# Two extrapolations that miss by the same amount

I have a model film, one grain thick, in which current crosses many independent grain boundaries in parallel. The barriers have a Gaussian spread: mean 100 meV, standard deviation $s = 25$ meV. Each path has conductance $G_0e^{-\varphi/kT}$, with $\varphi$ its barrier and $G_0$ constant; $G$ is the mean over paths.

Suppose I know the film at one temperature $T_0$ and want $G$ at a higher $T$. I computed the errors of two estimates:

- **Fixed $B$:** choose the single barrier $B$ that, together with the true $G_0$, reproduces $G(T_0)$. Keep it.
- **Tangent:** plot $\ln G$ against $1/T$ and continue the straight line that touches the curve at $T_0$.

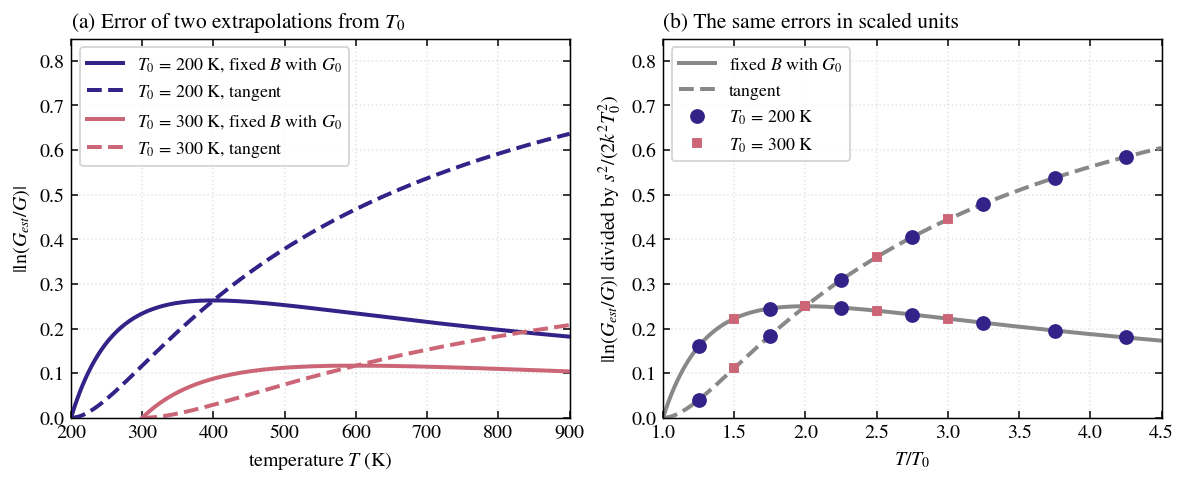

In panel (a), I followed each solid curve to its top. The dashed curve of the same colour passes through it right there. It happens for both colours, at different temperatures and different heights. In panel (b), where temperature is divided by $T_0$, the two meetings become one. That looks like geometry rather than a coincidence of my barrier values.

## A chord and a tangent

For Gaussian barriers, $\ln G$ is a parabola in $1/T$. It curves upwards because heating spreads the current onto higher barriers, so the plot is steeper on the hot side, near $1/T=0$.

Both estimates are straight lines on that plot. The tangent touches the parabola at $T_0$. The fixed-$B$ line also passes through the point at $T_0$, but its other end is pinned at $G_0$, where $1/T=0$. It is a chord.

With $u=T_0/T$, the errors in the units of panel (b) should be

$$\text{chord: } u(1-u), \qquad \text{tangent: } (1-u)^2 .$$

The first is largest at $u=1/2$, halfway between the chord's ends. The two are equal when $u=1-u$, which is the same place. So the meeting at the top is explained.

The geometry also says something that the absolute values on the vertical axis hide: a chord lies above this parabola and a tangent below it. The errors should have opposite signs. Quick check, from 300 K to 600 K:

| | $\ln(G/G_0)$ at 600 K |
|---|---:|
| true | $-1.934+0.117=-1.817$ |
| fixed $B$ | $-3.400/2=-1.700$ |
| tangent | $-3.400+1.466=-1.934$ |

One is too high by 0.117, the other too low by 0.117. Their average is $-1.817$, the true value.

## So try the average

That gives me a third option: average the two logarithms, which means taking the geometric mean of the two conductances. Since the errors have opposite signs, what remains is half the vertical gap between the solid and dashed curves. I don't need a new plot.

Take the dark blue pair at 600 K. I read about 0.23 on the solid curve and 0.47 on the dashed one. Half the gap is 0.12, so the average beats both. At 900 K the readings are about 0.18 and 0.64. Half the gap is now 0.23, and fixed $B$ wins.

The handovers follow from the same rule. Half the gap equals the smaller error when one curve is three times as high as the other.

Close to $T_0$, the solid curve is the high one. Setting $u(1-u)=3(1-u)^2$ gives $u=3/4$, or $T=\tfrac43T_0$. Below that, the tangent is best: it has the right slope at the start, so its error grows only quadratically, which shows as the flat beginning of the dashed curves.

For the other handover, I go right in panel (b) until the dashed curve stands three times as high as the solid one. The value of $T/T_0$ there is the end of the average's range. Multiplied by 200 K, it still falls inside panel (a); multiplied by 300 K, it lies beyond the right edge. Past this point, fixed $B$ is best, because its line is heading for the correct high-temperature limit, $G_0$. The tangent is heading for a prefactor that is too small.

My choice also depends on what I know:

| Option | Needed besides $G(T_0)$ | Smallest error when heating from $T_0$ |
|---|---|---|
| tangent | slope at $T_0$ | nearest part |
| average | slope and $G_0$ | middle part |
| fixed $B$ | $G_0$ | farthest part |

How much does a poor $G_0$ hurt? Say I assume a value 1.5 times too large and refit $B$ at 300 K. At 600 K, halfway along the chord in $1/T$, this adds $\tfrac12\ln1.5=0.20$ to the logarithm. That is more than the whole height of the salmon solid curve at its top. The average inherits half of it, 0.10, and loses nearly all its advantage over the tangent there.

For the notebook: with a trusted, constant $G_0$, choose by $T/T_0$. With a doubtful one, use the tangent and keep the extrapolation short.